## How does the dipole in CO dimer electrostatics respond when the coupled-cluster amplitudes change?

**Question.** I am computing the first-order electrostatic energy of two CO molecules, with monomer densities from coupled-cluster theory. The density comes from an expectation value written with a second cluster operator $S$ next to the usual $T$. Suppose I change one thing at a time: double the pair amplitude, double the singles amplitude, replace $S_1$ by $T_1$, or add distant CO molecules. Can I predict which way the dipole and the dimer energy move, and by how much, before running anything?

---

**Answer.** Yes, for a small model of a CO-like bond. The singles part of $S$ *is* the occupied–virtual block of the density. Its leading terms, together with those of the antibonding occupation, give the sign and an estimate of the size of each dipole response. I derive the density block first, then apply it to the model.

### The expectation value

Let $\Phi$ be a normalised closed-shell determinant and $T$ a cluster operator with real amplitudes. Define an excitation operator $S$ by

$$e^{S}\Phi=\frac{e^{T^\dagger}e^{T}\Phi}{\mathcal N},\qquad \mathcal N=\langle e^T\Phi|e^T\Phi\rangle .$$

The right side has unit overlap with $\Phi$, so its logarithm in terms of excitation operators exists. Inserting $e^{T}e^{-T}$ before $X$ gives

$$\langle X\rangle=\frac{\langle\Phi|e^{T^\dagger}e^{T}\,e^{-T}Xe^{T}|\Phi\rangle}{\mathcal N}
=\langle\Phi|e^{S^\dagger}e^{-T}Xe^{T}e^{-S^\dagger}|\Phi\rangle .$$

The last factor may be added because $S^\dagger\Phi=0$. The nested commutators terminate: $e^{-T}Xe^T\Phi$ has a finite excitation rank, and each $S^\dagger$ lowers that rank.

Two consequences do most of the work.

1. **Density block.** An excitation operator $a^\dagger i$ commutes with $T$. Hence $\langle a^\dagger i\rangle=\langle e^S\Phi|a^\dagger i\,\Phi\rangle=s_i^a$, the singles amplitude of $S$.
2. **Separated molecules.** If $T=T_A+T_B$ for non-interacting molecules, $e^{T^\dagger}e^T$ factorises and $S=S_A+S_B$. For an operator $X_A$ on molecule A, every factor belonging to B then cancels.

With $T=T_1+T_2$, the single excitations in $e^{T^\dagger}e^T\Phi$ give, through second order in the amplitudes,

$$S_1=T_1+P_1\big([T_1^\dagger,T_2]\big),$$

where $P_1$ keeps the single-excitation part. The norm $\mathcal N$ enters $S_1$ from third order on.

### A model of the CO bond

Take two electrons in a bonding orbital $i$, with one antibonding orbital $a$. All other charges are frozen. Let $u=a_\alpha^\dagger i_\alpha$ and $v=a_\beta^\dagger i_\beta$, and set

$$T=t(u+v)+d\,uv,\qquad q=t^2+d .$$

Then $e^T\Phi=\Phi+t(u+v)\Phi+q\,uv\Phi$. Applying $e^{T^\dagger}$ and dividing by the norm gives

$$\mathcal N=1+2t^2+q^2,\qquad s_1=\frac{t(1+q)}{\mathcal N},\qquad s_2=\frac{q}{\mathcal N}-s_1^2 .$$

The antibonding occupation follows from $[\hat n_a,T]=T_1+2T_2$:

$$n=2ts_1+2d(s_2+s_1^2)=\frac{2(t^2+q^2)}{\mathcal N}.$$

The dipole along the axis from the C end to the O end is therefore

$$\mu=\mu_0+4\mu_{ia}s_1+\Delta\,n,\qquad \Delta=\mu_{aa}-\mu_{ii}.$$

Here $\mu_0$ is the dipole of $\Phi$ with the frozen charges, and $\mu_{pq}$ are one-electron dipole elements, with the electron's charge included. Positive $\mu$ means that the positive end points towards O. The phase of $a$ is chosen so that $\mu_{ia}>0$. The bonding orbital is taken to be weighted towards O and the antibonding one towards C. Moving an electron from $i$ to $a$ then carries negative charge towards C, so $\Delta>0$.

Assumed parameters of the model:

| Quantity | Value |
|---|---|
| $\mu_0$ | −0.06 e Å |
| $\mu_{ia}$ | 0.6 e Å |
| $\Delta$ | 0.4 e Å |
| $t$ | 0.05 |
| $d$ | −0.12 |

All dipoles and energies below belong to this model. The amplitudes are varied one at a time, with the orbitals held fixed.

For the dimer I place both molecules on one line, pointing the same way, with centres 5 Å apart. First-order electrostatics is the Coulomb energy of the two unperturbed charge densities. Keeping its dipole–dipole term,

$$E=-\frac{2\mu_A\mu_B}{4\pi\varepsilon_0R^3}.$$

The starting point is $\mu=$ 0.0567 e Å and $E=$ −0.742 meV. Correlation has already reversed the sign of the reference dipole.

### Predict first

Through second order in the amplitudes, $s_1=t(1+d)$ and $n=2(t^2+d^2)$, so

$$\mu\approx\mu_0+4\mu_{ia}t(1+d)+2\Delta(t^2+d^2).$$

**Double the pair amplitude $d$.** Since $d<0$, the factor $1+d$ shrinks and the positive singles term loses weight, which lowers $\mu$ by 0.0144 e Å. The occupation $n$ grows, and $\Delta>0$ turns that growth into a rise of 0.0346 e Å. The second effect is the larger, so the estimate predicts a net rise of 0.0202 e Å.

**Double the singles amplitude $t$.** The linear term $4\mu_{ia}t(1+d)$ doubles, which raises $\mu$. The growth of $t^2$ in the occupation raises it further. The estimate is a rise of 0.112 e Å.

**Replace $S_1$ by $T_1$ in the occupied–virtual block, keeping $n$.** This deletes the commutator contribution $4\mu_{ia}td$. That contribution is negative, so deleting it raises $\mu$, by an estimated 0.0144 e Å.

**Add distant molecules.** By the second consequence above, $s_1$, $n$ and $\mu$ of the first molecule do not change at all.

### Then calculate

The closed formulas for $s_1$ and $n$ give the following. In each row both molecules of the dimer receive the same change.

| Change | Estimated shift of $\mu$ (e Å) | Calculated shift (e Å) | New $\mu$ (e Å) | New $E$ (meV) |
|---|---|---|---|---|
| $d\to2d$ | 0.0202 | 0.0139 | 0.0706 | −1.15 |
| $t\to2t$ | 0.112 | 0.107 | 0.164 | −6.20 |
| $S_1\to T_1$ | 0.0144 | 0.0161 | 0.0728 | −1.22 |
| distant molecules added | 0 | 0 | 0.0567 | −0.742 |

The signs come out as predicted. The energies need one more step of reasoning: for two identical molecules $E\propto\mu^2$, so

$$\frac{E'}{E}=\left(\frac{\mu'}{\mu}\right)^2 .$$

Doubling $d$ multiplies the attraction by 1.55. Doubling $t$ multiplies it by 8.36. Replacing $S_1$ by $T_1$ multiplies it by 1.65.

If $d$ is doubled on **one** molecule and the geometry is kept, the energy is linear in the changed dipole. The attraction is then multiplied by $\mu'/\mu=$ 1.24, which gives $E=$ −0.923 meV.

Does a stronger pair amplitude always raise the dipole? The plot shows $\mu$ of one molecule against $d$, from the closed formulas and from the second-order estimate, with $t=$ 0.05 and with $\mu_0$, $\mu_{ia}$ and $\Delta$ held at their assumed values. It does not: as $d$ goes from zero to more negative values, both curves first fall to a minimum and then rise, and the model's $d=$ −0.12 already lies on the rising side, where the estimate climbs faster than the closed formulas.

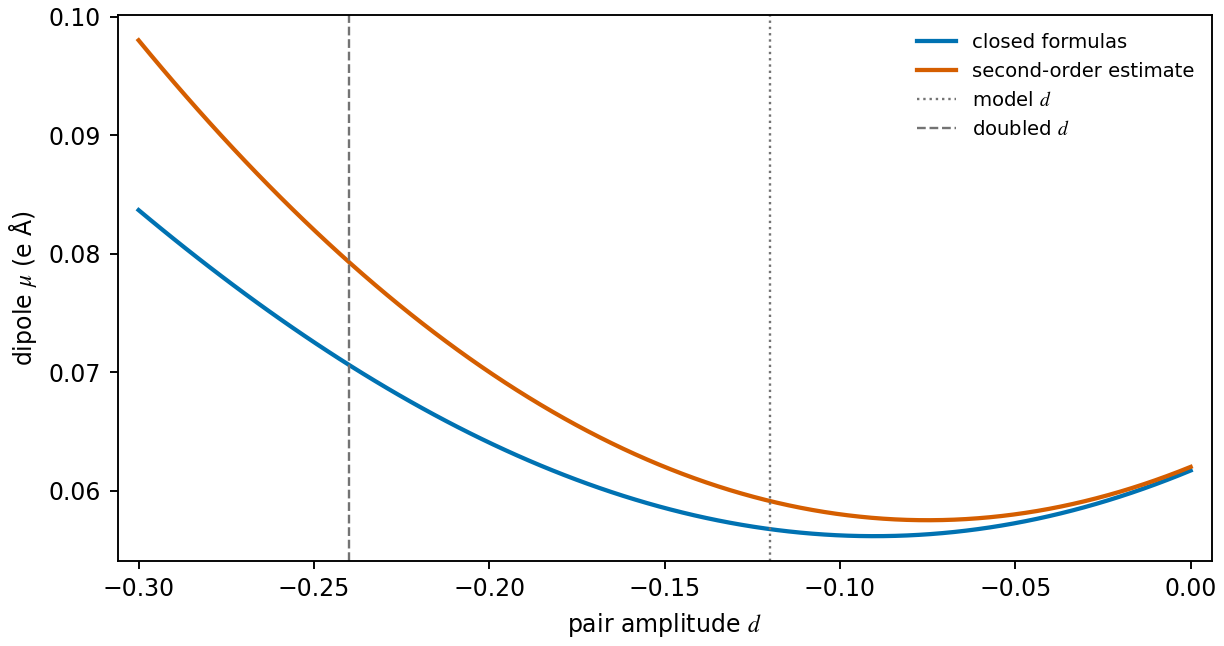

### Why the exponential matters for the last row

Use the linear vector $(1+\sum_kT_k)\Phi$ instead, for $M$ identical, non-interacting molecules. Its squared norm is $1+Mw$ with $w=2t^2+d^2$. Evaluating the same density elements for one molecule gives

$$\mu_{\rm lin}(M)=\mu_0+\frac{4\mu_{ia}t(1+d)+2\Delta(t^2+d^2)}{1+Mw}.$$

The numerator does not grow with $M$, because an excitation on another molecule contributes to the norm but not to the numerator. So the correlation part of each dipole is diluted, and $\mu_{\rm lin}\to\mu_0$ as $M\to\infty$.

With the amplitudes above the numerator is positive, so adding molecules must lower the dipole. To first order in $w$, going from 1 to 10 molecules shifts it by −0.0208 e Å. The full formula gives −0.0171 e Å, from 0.0569 to 0.0398 e Å. With the exponential and its $S$, the shift is zero.

### What the same change does to the exchange input

In first-order exchange with one electron interchanged between the molecules, a Coulomb term touches at most one electron on each molecule, and the interchange touches one more. One- and two-particle monomer densities therefore suffice.

The cumulant is the part of the two-particle density that is not an antisymmetrised product of one-particle densities. For the double excitation in the model,

$$\langle uv\rangle-\langle u\rangle\langle v\rangle=(s_2+s_1^2)-s_1^2=s_2 .$$

Through second order $s_2=d$, so doubling $d$ should double this cumulant element. The closed formula takes it from −0.117 to −0.225, a factor of 1.92.

**In short:** read the dipole response from $S_1=T_1+P_1([T_1^\dagger,T_2])$ plus the occupation change. Then square the dipole ratio if both molecules change, or keep it linear if one does.